# Non-parabolic band filling and density-dependent mass

## 1. Premises and conventions

1. One isotropic conduction band with two spin states per $\mathbf k$. Energy $E$ is counted upward from the band bottom:
$$E(1+\alpha E)=\frac{\hbar^2k^2}{2m_0},\qquad \alpha>0,\quad E\ge 0. \tag{1}$$
2. $m_0$ is the band-edge mass. The free-electron mass is written $m_e$.
3. Temperature is zero. All states with $k<k_F$ are filled, all others in the band are empty.
4. The bands are rigid: $\alpha$, $m_0$ and the gap $E_g$ do not depend on the electron density $n$. Gap narrowing and band tails are thereby left out.
5. Electron charge is $-e$. Optical transitions are vertical: the photon wave vector is set to zero.

Sought: Fermi energy $E_F(n)$, optical mass $m_{\rm opt}(n)$, and the absorption edge of the filled band.

## 2. Solving the dispersion

Equation (1) is quadratic in $E$:
$$\alpha E^2+E-\frac{\hbar^2k^2}{2m_0}=0 .$$
The product of its roots is $-\hbar^2k^2/(2m_0\alpha)$. For $k>0$ this is negative, so one root is positive. That root is the conduction band:
$$E(k)=\frac{1}{2\alpha}\left[\sqrt{1+\frac{2\alpha\hbar^2k^2}{m_0}}-1\right]. \tag{2}$$

Abbreviate
$$s(k)=\sqrt{1+\frac{2\alpha\hbar^2k^2}{m_0}}=1+2\alpha E(k),\qquad S=s(k_F). \tag{3}$$
The second form of $s$ is (2) rearranged. The number $S\ge 1$ will carry the whole density dependence.

## 3. Filling the band

**Fermi wave vector.** States per volume in $\mathbf k$-space, spin included: $2/(2\pi)^3$. The filled region is a sphere, hence
$$n=\frac{2}{(2\pi)^3}\,\frac{4\pi k_F^3}{3}=\frac{k_F^3}{3\pi^2},\qquad k_F=(3\pi^2n)^{1/3}. \tag{4}$$
Isotropy was used, the form of $E(k)$ was not. Non-parabolicity therefore leaves $k_F(n)$ unchanged.

**Fermi energy.** Put $k=k_F$ in (2):
$$\boxed{E_F=\frac{1}{2\alpha}\left[\sqrt{1+\frac{2\alpha\hbar^2k_F^2}{m_0}}-1\right]=\frac{S-1}{2\alpha}} \tag{5}$$

**Check through the density of states.** Per volume and energy, $g(E)=(k^2/\pi^2)\,dk/dE$. Differentiating (1) gives
$$k\,\frac{dk}{dE}=\frac{m_0}{\hbar^2}(1+2\alpha E).$$
With $k=\sqrt{2m_0E(1+\alpha E)}/\hbar$,
$$g(E)=\frac{1}{2\pi^2}\left(\frac{2m_0}{\hbar^2}\right)^{3/2}\sqrt{E(1+\alpha E)}\,(1+2\alpha E). \tag{6}$$
Substitute $u=E(1+\alpha E)$, $du=(1+2\alpha E)\,dE$:
$$\int_0^{E_F}g\,dE=\frac{1}{3\pi^2}\left[\frac{2m_0}{\hbar^2}E_F(1+\alpha E_F)\right]^{3/2}=\frac{k_F^3}{3\pi^2}=n .$$
The two ways of counting agree.

**Sign of the correction.** From (1), $E_F=\hbar^2k_F^2/[2m_0(1+\alpha E_F)]$. The Fermi energy lies below the parabolic value $\hbar^2k_F^2/2m_0$ by the factor $1/(1+\alpha E_F)$. The extra states in (6) hold the same electrons within a smaller energy range.

## 4. Optical mass

**Definition.** Apply a weak uniform field $\mathcal E$ along $z$. Neglect collisions and interband transitions. The optical mass is defined by the acceleration of the current density:
$$\frac{dj}{dt}=\frac{ne^2}{m_{\rm opt}}\,\mathcal E. \tag{7}$$

**Acceleration of one electron.** The semiclassical equations are $\hbar\,dk_z/dt=-e\mathcal E$ and $v_z=\hbar^{-1}\partial E/\partial k_z$. Thus
$$\frac{dv_z}{dt}=\frac1\hbar\frac{\partial^2E}{\partial k_z^2}\frac{dk_z}{dt}=-\frac{e\mathcal E}{\hbar^2}\frac{\partial^2E}{\partial k_z^2}.$$

**Sum over the sea.** Multiply by $-e$ and add up the filled states. To first order in $\mathcal E$ the undisturbed sphere may be used:
$$\frac{dj}{dt}=\frac{e^2\mathcal E}{\hbar^2}\,\frac{2}{(2\pi)^3}\int_{k<k_F}\frac{\partial^2E}{\partial k_z^2}\,d^3k .$$
By isotropy the three second derivatives have equal integrals, so $\partial^2E/\partial k_z^2$ may be replaced by $\tfrac13\nabla_k^2E$. Comparison with (7):
$$\frac{n}{m_{\rm opt}}=\frac{1}{3\hbar^2}\,\frac{2}{(2\pi)^3}\int_{k<k_F}\nabla_k^2E\,d^3k. \tag{8}$$

**Reduction to the Fermi surface.** $E$ is a smooth function of $k^2$, so the divergence theorem holds in the full sphere:
$$\int_{k<k_F}\nabla_k^2E\,d^3k=4\pi k_F^2E'(k_F).$$
Insert this and use (4):
$$\frac{n}{m_{\rm opt}}=\frac{k_F^2E'(k_F)}{3\pi^2\hbar^2}=n\,\frac{E'(k_F)}{\hbar^2k_F}
\quad\Rightarrow\quad m_{\rm opt}=\frac{\hbar^2k_F}{E'(k_F)}. \tag{9}$$
So $m_{\rm opt}$ is crystal momentum over velocity at the Fermi surface, although every filled state entered the sum.

**Evaluation.** Differentiate (1) with respect to $k$:
$$(1+2\alpha E)\,E'=\frac{\hbar^2k}{m_0}\quad\Rightarrow\quad E'(k)=\frac{\hbar^2k}{m_0\,s(k)}. \tag{10}$$
Hence
$$\boxed{m_{\rm opt}=m_0(1+2\alpha E_F)=m_0\sqrt{1+\frac{2\alpha\hbar^2k_F^2}{m_0}}=m_0S} \tag{11}$$

**Not the curvature mass.** From (3), $ds/dk=(s^2-1)/(ks)$. Differentiating (10),
$$E''(k)=\frac{\hbar^2}{m_0s}\left(1-\frac{s^2-1}{s^2}\right)=\frac{\hbar^2}{m_0s^3}. \tag{12}$$
The mass $\hbar^2/E''$ at $k_F$ is $m_0S^3$. It describes acceleration along $\mathbf k$ of an electron at the Fermi surface. Acceleration across $\mathbf k$ is governed by $\hbar^2k/E'$, which is $m_0S$ there. Putting $m_0S^3$ into (7) would make the current response too small by a factor $S^2$.

**Plasma edge.** For a field $\propto e^{-i\omega t}$, (7) gives the conductivity $\sigma=i\,ne^2/(m_{\rm opt}\omega)$. With a constant real background permittivity $\varepsilon_b$, relative to $\varepsilon_0$,
$$\varepsilon(\omega)=\varepsilon_b+\frac{i\sigma}{\varepsilon_0\omega}=\varepsilon_b-\frac{ne^2}{\varepsilon_0m_{\rm opt}\omega^2}.$$
Its zero is at
$$\omega_p^2=\frac{ne^2}{\varepsilon_0\varepsilon_b\,m_0S}.$$
The density thus enters twice: through $n$ and through $S$.

## 5. From $n^{2/3}$ to $n^{1/3}$

Let $x=2\alpha\hbar^2k_F^2/m_0=S^2-1$. By (4), $x\propto n^{2/3}$.

**Low density, $x\ll1$.** Expand the root in (5):
$$E_F=\frac{1}{2\alpha}\left(\frac x2-\frac{x^2}{8}+\dots\right)=\frac{\hbar^2k_F^2}{2m_0}\left(1-\frac x4+\dots\right)\propto n^{2/3}\ \text{to leading order.}$$

**High density, $x\gg1$.** Now $S\to\sqrt x$, and
$$E_F\to\frac{\sqrt x}{2\alpha}=\frac{\hbar k_F}{\sqrt{2\alpha m_0}}\propto n^{1/3}.$$
The Fermi velocity $E'(k_F)/\hbar$ tends to $1/\sqrt{2\alpha m_0}$, and $m_{\rm opt}$ grows as $n^{1/3}$.

**In between.** Define the local exponent $p=d\ln E_F/d\ln n$. Since $k_F\propto n^{1/3}$,
$$p=\frac{k_FE'(k_F)}{3E_F}.$$
By (10), $k_FE'(k_F)=\hbar^2k_F^2/(m_0S)=(S^2-1)/(2\alpha S)$. Divide by $E_F=(S-1)/2\alpha$:
$$p=\frac13\left(1+\frac1S\right). \tag{13}$$
$S$ rises steadily with $n$, so $p$ falls steadily from $2/3$ to $1/3$.

**Crossover density.** Define it by the midpoint $p=1/2$. Then $S=2$, $x=3$ and $\alpha E_F=1/2$. From $x=3$,
$$k_F^2=\frac{3m_0}{2\alpha\hbar^2},\qquad n_c=\frac{1}{3\pi^2}\left(\frac{3m_0}{2\alpha\hbar^2}\right)^{3/2}. \tag{14}$$
At $n_c$ the optical mass is twice the band-edge mass.

The density $n/n_c$ is varied in the figure, which shows $\alpha E_F$ from (5) together with its two limiting laws on logarithmic axes. In these units $x=3(n/n_c)^{2/3}$, so no band parameter remains to be fixed. The full curve leaves the $n^{2/3}$ line, bends gradually around $n_c$ and approaches the $n^{1/3}$ line from below.

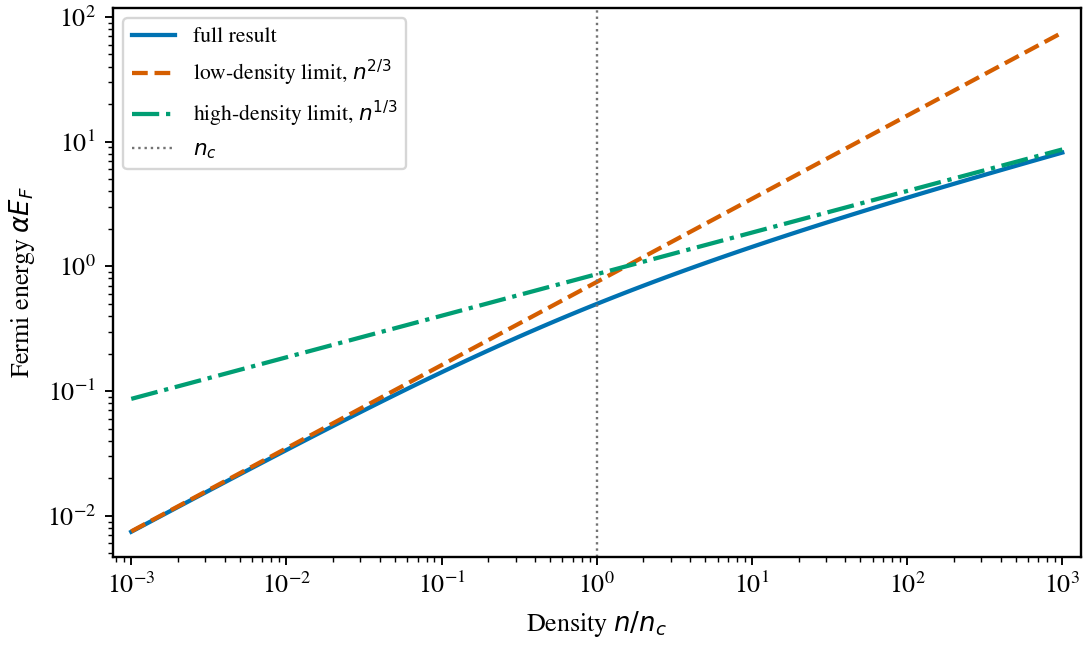

**Exponent of the mass.** From $S^2=1+x$,
$$\frac{d\ln m_{\rm opt}}{d\ln n}=\frac23\,\frac{x}{2S^2}=\frac13\left(1-\frac1{S^2}\right).$$
It rises from $0$ to $1/3$. Consequently $\omega_p^2\propto n/S$ passes from $n$ to $n^{2/3}$.

## 6. Mirror bands: where $\alpha$ comes from

Take two spin-degenerate bands coupled linearly in $\mathbf k$, with energy zero at midgap:
$$H=\begin{pmatrix}E_g/2&\hbar v\,\boldsymbol\sigma\cdot\mathbf k\\ \hbar v\,\boldsymbol\sigma\cdot\mathbf k&-E_g/2\end{pmatrix}.$$
Here $\boldsymbol\sigma$ are the Pauli matrices and $v$ is a velocity. Since $(\boldsymbol\sigma\cdot\mathbf k)^2=k^2$ and the cross terms cancel,
$$H^2=\left(\frac{E_g^2}{4}+\hbar^2v^2k^2\right)\mathbb 1 .$$
The trace of $H$ is zero, so its eigenvalues are $\pm\epsilon$, each twice, with $\epsilon=\sqrt{E_g^2/4+\hbar^2v^2k^2}$.

Count from the conduction-band bottom: $\epsilon=E+E_g/2$. Squaring,
$$E^2+E_gE=\hbar^2v^2k^2\quad\Rightarrow\quad E\left(1+\frac{E}{E_g}\right)=\frac{\hbar^2v^2k^2}{E_g}.$$
This is (1) with
$$\alpha=\frac1{E_g},\qquad m_0=\frac{E_g}{2v^2}. \tag{15}$$
The valence band lies at $-E_g-E(k)$ on the same scale. It is the mirror image of the conduction band.

## 7. Absorption edge of the filled band

**Mirror pair.** A vertical transition at $k$ costs $E_g+2E(k)$. Its final state is empty for $k>k_F$. The cost increases with $k$, so the threshold is reached at $k_F$. With $\alpha=1/E_g$ in (5),
$$\boxed{\hbar\omega_{\rm edge}=E_g+2E_F=E_g\sqrt{1+\frac{2\hbar^2k_F^2}{m_0E_g}}=E_gS} \tag{16}$$

The shift is $2E_F$. It has the exponent (13) and the crossover density (14). Division of (16) by $E_g$ and of (11) by $m_0$ gives
$$\frac{\hbar\omega_{\rm edge}}{E_g}=\frac{m_{\rm opt}}{m_0}=S. \tag{17}$$
Edge and mass grow by the same factor.

**Additional heavy valence band.** Let a further valence band start at the same top, with energy $-E_g-\hbar^2k^2/2m_h$ and $m_h>m_0$, and leave the conduction band unchanged. The same blocking argument gives
$$\hbar\omega_h=E_g+E_F+\frac{\hbar^2k_F^2}{2m_h}. \tag{18}$$
By (1), the last term equals $(m_0/m_h)E_F(1+E_F/E_g)$. Hence
$$\hbar\omega_{\rm edge}-\hbar\omega_h=E_F\left[1-\frac{m_0}{m_h}\left(1+\frac{E_F}{E_g}\right)\right].$$
The heavy band has the lower threshold as long as $E_F/E_g<m_h/m_0-1$.

The shift in (18) does not end in an $n^{1/3}$ law. At high density $E_F$ grows as $k_F$, but the last term grows as $k_F^2$ and takes over. The final exponent is again $2/3$. The passage to $n^{1/3}$ belongs to $E_F$ and to the mirror-pair shift.

## 8. Straight-line forms

Square (11) and (16), and insert (4):
$$m_{\rm opt}^2=m_0^2+2\alpha\hbar^2m_0(3\pi^2n)^{2/3},$$
$$(\hbar\omega_{\rm edge})^2=E_g^2+\frac{2\hbar^2E_g}{m_0}(3\pi^2n)^{2/3}.$$
Both are straight lines against $n^{2/3}$.

- First line: the intercept gives $m_0$, then the slope gives $\alpha$.
- Second line, for mirror bands: the intercept gives $E_g$, then the slope gives $m_0$.
- Agreement with mirror bands requires $\alpha E_g=1$ from the two lines together.

## 9. Numerical illustration

**Setting.** n-Hg$_{0.8}$Cd$_{0.2}$Te at $n=$ 10¹⁷ cm⁻³, represented by the mirror-band model at zero temperature. The band parameters are assumed, so the results are those of the model:

- assumed gap $E_g=$ 100 meV, hence $\alpha=1/E_g$;
- assumed band-edge mass $m_0/m_e=$ 0.01;
- assumed heavy valence mass $m_h/m_e=$ 0.5, for (18).

**Steps.**

1. Equation (4): $k_F=$ 0.144 nm⁻¹.
2. Parabolic energy: $\hbar^2k_F^2/2m_0=$ 78.6 meV.
3. Equation (3): $x=4\alpha\,(\hbar^2k_F^2/2m_0)=$ 3.14, so $S=\sqrt{1+x}=$ 2.04.

| Quantity | Equation | Value |
|---|---|---|
| Fermi energy $E_F$ | (5) | 51.8 meV |
| Optical mass $m_{\rm opt}/m_e$ | (11) | 0.0204 |
| Local exponent $p$ | (13) | 0.497 |
| Crossover density $n_c$ | (14) | 9.33 × 10¹⁶ cm⁻³ |
| Mirror-pair edge $\hbar\omega_{\rm edge}$ | (16) | 204 meV |
| Heavy-band edge $\hbar\omega_h$ | (18) | 153 meV |

The density exceeds $n_c$, so the model is past the midpoint of the crossover and its optical mass is more than twice $m_0$. The mirror-pair edge moves from a vacuum wavelength of 12.4 µm at the empty-band gap to 6.09 µm. With the heavy band included, absorption starts at the lower threshold $\hbar\omega_h$, at 8.09 µm.